# Ripples on a resist sidewall: what happens when the conditions change?

Argon ions strike the vertical sidewall of a photoresist line at a grazing angle, and a faint ripple on the wall grows. Suppose the ion flux is doubled, or the resist is warmed. Does the dominant ripple become longer or shorter, does it grow faster or slower, and by what factor?

At each **Pause**, write down a sign and a factor before reading on.

## 1. The model

Let $x$ run horizontally along the wall, $y$ down the wall, and let the height $h(x,t)$ be measured outward from the resist. In a trough, then, $h_{xx}>0$. Subscripts denote derivatives.

All ions travel in one direction, at a grazing angle $\alpha$ to the mean wall, and their path projected onto the wall lies along $y$. The height does not vary along $y$, so no part of the wall shadows another. If $J_b$ is the flux through a plane perpendicular to the beam, each unit of mean wall area receives

$$J=J_b\sin\alpha .$$

The slope $h_x$ changes the local angle of incidence only at second order, so it drops out of a linear theory.

Three premises complete the model:

- Each ion removes $Y(1+\ell h_{xx})$ units of resist, each of volume $\Omega$. The curvature length $\ell$ is positive, so troughs erode faster than crests.
- Surface transport carries a volume current $j=\kappa h_{xxx}$ per unit width, with $\kappa>0$. Conservation of volume, $h_t=-j_x$, turns this into $-\kappa h_{xxxx}$.
- Slopes are small, and the wall is long enough for the wavenumber $q$ to be treated as continuous.

Uniform erosion moves the whole wall back at speed $v_0=\Omega YJ$. In a frame that moves with it,

$$h_t=-|\nu|\,h_{xx}-\kappa\,h_{xxxx},\qquad |\nu|=v_0\ell=\Omega Y\ell J_b\sin\alpha .$$

**Pause.** Which term makes a ripple grow, and which one wins at short wavelengths?

Insert $h=A(t)\cos qx$. Two derivatives give a factor $-q^2$, and four give $+q^4$. Hence $A(t)=A(0)e^{\sigma t}$ with

$$\sigma(q)=|\nu|q^2-\kappa q^4 .$$

The curvature-dependent sputtering drives growth. Transport smooths the wall, and its higher power of $q$ makes it win at short wavelengths. Here $\sigma$ is the growth rate of the amplitude; the squared amplitude grows at $2\sigma$.

## 2. The fastest ripple

**Pause.** Regard $\sigma$ as a function of $s=q^2$. Where is its maximum?

The function $|\nu|s-\kappa s^2$ is a downward parabola with zeros at $s=0$ and $s=|\nu|/\kappa$. Its peak lies midway, at $q_*^2=|\nu|/(2\kappa)$. Therefore

$$\boxed{\lambda_*=2\pi\sqrt{\frac{2\kappa}{|\nu|}},\qquad \sigma_*=\frac{\nu^2}{4\kappa}}$$

At the peak, the two contributions have a simple ratio:

$$\underbrace{|\nu|q_*^2}_{\text{drive}}=\frac{\nu^2}{2\kappa}=2\sigma_*,\qquad \underbrace{\kappa q_*^4}_{\text{smoothing}}=\frac{\nu^2}{4\kappa}=\sigma_* .$$

So the fastest ripple has a budget of **two minus one**, in units of its own growth rate. This budget will predict what happens to a ripple already on the wall when the conditions change.

### A reference case

The conditions are a beam flux of 10¹⁶ cm⁻² s⁻¹, a grazing angle of 5° and a resist temperature of 300 K. The model resist has these assumed parameters:

- yield $Y$ = 2 units per ion;
- unit volume $\Omega$ = 0.02 nm³;
- curvature length $\ell$ = 2 nm;
- smoothing coefficient $\kappa$ = 20 nm⁴/s at the reference temperature.

They give $|\nu|$ = 0.697 nm²/s and

$$\lambda_0=2\pi\sqrt{2\kappa/|\nu|},\qquad \sigma_0=\nu^2/(4\kappa),$$

with values $\lambda_0$ = 47.6 nm and $\sigma_0$ = 0.00608 s⁻¹. The subscript 0 marks this reference case from here on. All numerical results below belong to this model resist.

## 3. First change: double the ion flux

Double $J_b$. Keep the ion energy, angle and temperature fixed, and let $Y$, $\ell$ and $\kappa$ be independent of flux. This describes smoothing by thermal transport.

**Pause.** Does the dominant wavelength rise or fall? Does its growth rate double?

**Reasoning.** Stronger drive can overcome smoothing at larger $q$, so the dominant ripple becomes shorter. Its growth rate gains twice over: the drive coefficient doubles, and the preferred $q^2$ doubles as well. The rate should therefore more than double.

**Calculation.** With $|\nu|\to2|\nu|$,

$$\frac{\lambda_*}{\lambda_0}=\frac1{\sqrt2},\qquad \frac{\sigma_*}{\sigma_0}=2^2 .$$

The wavelength falls by 29.3 %, to 33.7 nm, and the growth rate rises fourfold, to 0.0243 s⁻¹.

**Pause.** Now follow the ripple that was already there, with wavelength $\lambda_0$. By what factor does *its* growth rate change?

Use the budget. Its wavenumber is fixed, so its drive goes from $2\sigma_0$ to $4\sigma_0$ while its smoothing stays at $\sigma_0$. The new rate is $(4-1)\sigma_0=3\sigma_0$. The old ripple grows three times as fast as before, yet the new favourite grows four times as fast as the old one did.

To turn rates into heights, start each ripple with an assumed amplitude of 0.2 nm and expose the wall for 60 s. At the reference flux, the ripple of wavelength $\lambda_0$ reaches 0.288 nm. At the doubled flux, the new fastest ripple reaches 0.860 nm. Its maximum slope, $q_*A$, is then 0.161.

## 4. Second change: the same doubling, but ions also do the smoothing

Keep the reference values, but let the surface transport be caused by the ions themselves, with $\kappa\propto J$. Double the flux again.

**Pause.** Which of the two results, wavelength or growth rate, loses its dependence on flux?

**Reasoning.** Drive and smoothing now increase by the same factor at every $q$. The curve $\sigma(q)$ is stretched vertically, and its peak does not move sideways. The wavelength stays put while the rate doubles.

**Calculation.** With $|\nu|\to2|\nu|$ and $\kappa\to2\kappa$,

$$\frac{\lambda_*}{\lambda_0}=\sqrt{\frac{2}{2}}=1,\qquad \frac{\sigma_*}{\sigma_0}=\frac{2^2}{2} .$$

The wavelength remains 47.6 nm and the rate doubles to 0.0122 s⁻¹. The budget agrees: $4\sigma_0-2\sigma_0=2\sigma_0$.

Where does the peak of $\sigma(q)$ go when the flux is doubled? The plot shows $\sigma/\sigma_0$ against $q/q_0$, with $q_0=2\pi/\lambda_0$ the wavenumber of the old ripple, for the reference flux and for both kinds of smoothing at twice that flux; the grazing angle stays at 5° and the temperature at 300 K. With thermal smoothing the peak moves to larger $q$ and reaches 4, while the old ripple gets only 3; with ion-driven smoothing the peak stays above the old ripple and rises to 2.

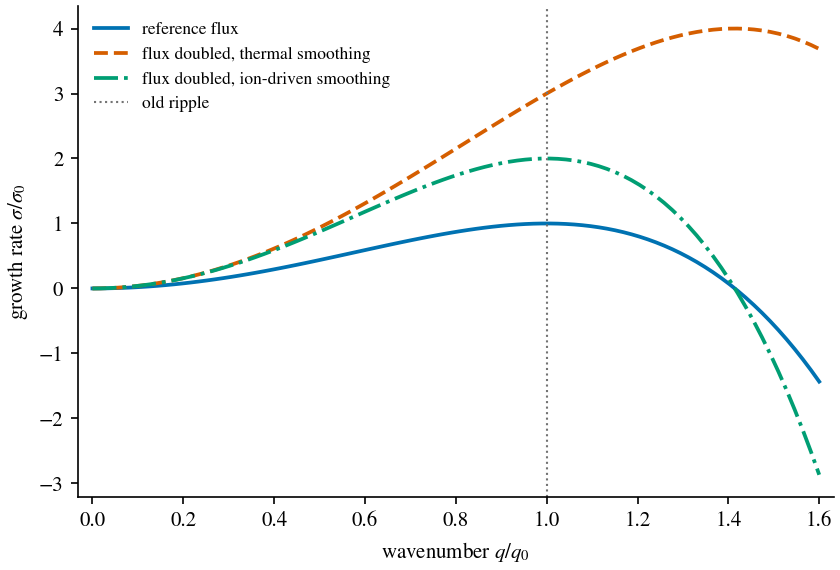

Both flux experiments are cases of one rule. If $\kappa\propto J^p$ while $Y$ and $\ell$ stay fixed, then

$$\lambda_*\propto J^{(p-1)/2},\qquad \sigma_*\propto J^{2-p}.$$

Thermal smoothing has $p=0$, and ion-driven smoothing has $p=1$. Within this family, the response of the wavelength to flux reveals $p$.

**Pause.** Suppose the flux is doubled but the exposure time is halved, so that the ion dose is unchanged. Does the ripple end up equally high?

The final amplitude depends on the exponent $\sigma_*t$. For thermal smoothing, the rate quadruples while the time is halved, so the exponent doubles: the same dose, delivered faster, produces a higher fastest ripple from the same starting amplitude. For ion-driven smoothing, the rate doubles while the time is halved, so the exponent and the final amplitude are unchanged.

## 5. Third change: warm the resist

Return to thermal smoothing and the reference flux. Let $\kappa$ follow an Arrhenius law with an assumed activation energy $E$ = 0.5 eV:

$$\kappa(T)=\kappa(T_0)\,r,\qquad r=\exp\!\left[\frac{E}{k_BT_0}\left(1-\frac{T_0}{T}\right)\right],$$

where $T_0$ is the reference temperature. Keep $Y$ and $\ell$ independent of temperature, and warm the resist from 300 K to 320 K.

**Pause.** Give the signs of the changes in $\lambda_*$ and $\sigma_*$. Which responds more strongly?

**Reasoning.** Warming strengthens smoothing and leaves the drive alone. Short ripples suffer most, so the dominant wavelength grows and its growth rate falls. The wavelength contains $\kappa^{1/2}$ and the rate contains $\kappa^{-1}$, so the rate has the stronger logarithmic response.

**Calculation.** The smoothing coefficient rises by the factor $r$ = 3.35. Then

$$\frac{\lambda_*}{\lambda_0}=\sqrt r,\qquad \frac{\sigma_*}{\sigma_0}=\frac1r .$$

The dominant wavelength increases by a factor of 1.83, to 87.1 nm. Its growth rate is multiplied by 0.299, which gives 0.00181 s⁻¹.

**Pause.** The fastest ripple still grows after warming. Does the old ripple, of wavelength $\lambda_0$, grow too?

The budget for the old ripple is now $2-r$:

$$\sigma(q_0)=(2-r)\,\sigma_0,\qquad q_0=2\pi/\lambda_0 .$$

Since $r$ exceeds two here, the sign has reversed. The old ripple decays, at a rate $\sigma(q_0)$ = −0.00820 s⁻¹, while longer ripples grow in its place.

The turning point comes when the smoothing coefficient has doubled. Solving for the temperature gives

$$T_n=\frac{T_0}{1-(k_BT_0/E)\ln2},$$

which is 311.2 K. Below $T_n$ the old ripple grows; above it, the old ripple decays.

## 6. The predictions side by side

| Change | $\lambda_*$ (nm) | $\sigma_*$ (s⁻¹) | Rate of the old ripple (s⁻¹) |
|---|---:|---:|---:|
| Reference | 47.6 | 0.00608 | 0.00608 |
| Flux doubled, thermal smoothing | 33.7 | 0.0243 | 0.0182 |
| Flux doubled, ion-driven smoothing | 47.6 | 0.0122 | 0.0122 |
| Resist warmed, thermal smoothing | 87.1 | 0.00181 | −0.00820 |

The last two columns answer different questions. The value of $\sigma_*$ follows whichever ripple is fastest under the new conditions. The last column follows one fixed wavelength, $\lambda_0$.

## 7. Try two more

**A. Halve the flux.** Smoothing is thermal and the temperature is the reference temperature. Predict the new $\lambda_*$ and $\sigma_*$, and the fate of the old ripple.

**B. Double the flux and warm the resist to $T_n$.** Smoothing is thermal. Predict $\lambda_*$ and $\sigma_*$.

**Answer to A.** Halving $|\nu|$ multiplies the dominant wavelength by $\sqrt2$ and its growth rate by $\frac14$. The old ripple has the budget $1-1=0$: in the linear model it neither grows nor decays.

**Answer to B.** At $T_n$ the smoothing coefficient has doubled, and so has the drive. The dominant wavelength returns to $\lambda_0$, and its growth rate is $(2^2/2)\,\sigma_0=2\sigma_0$. Warming has cancelled the shift in wavelength caused by the extra flux, but only part of the gain in growth rate.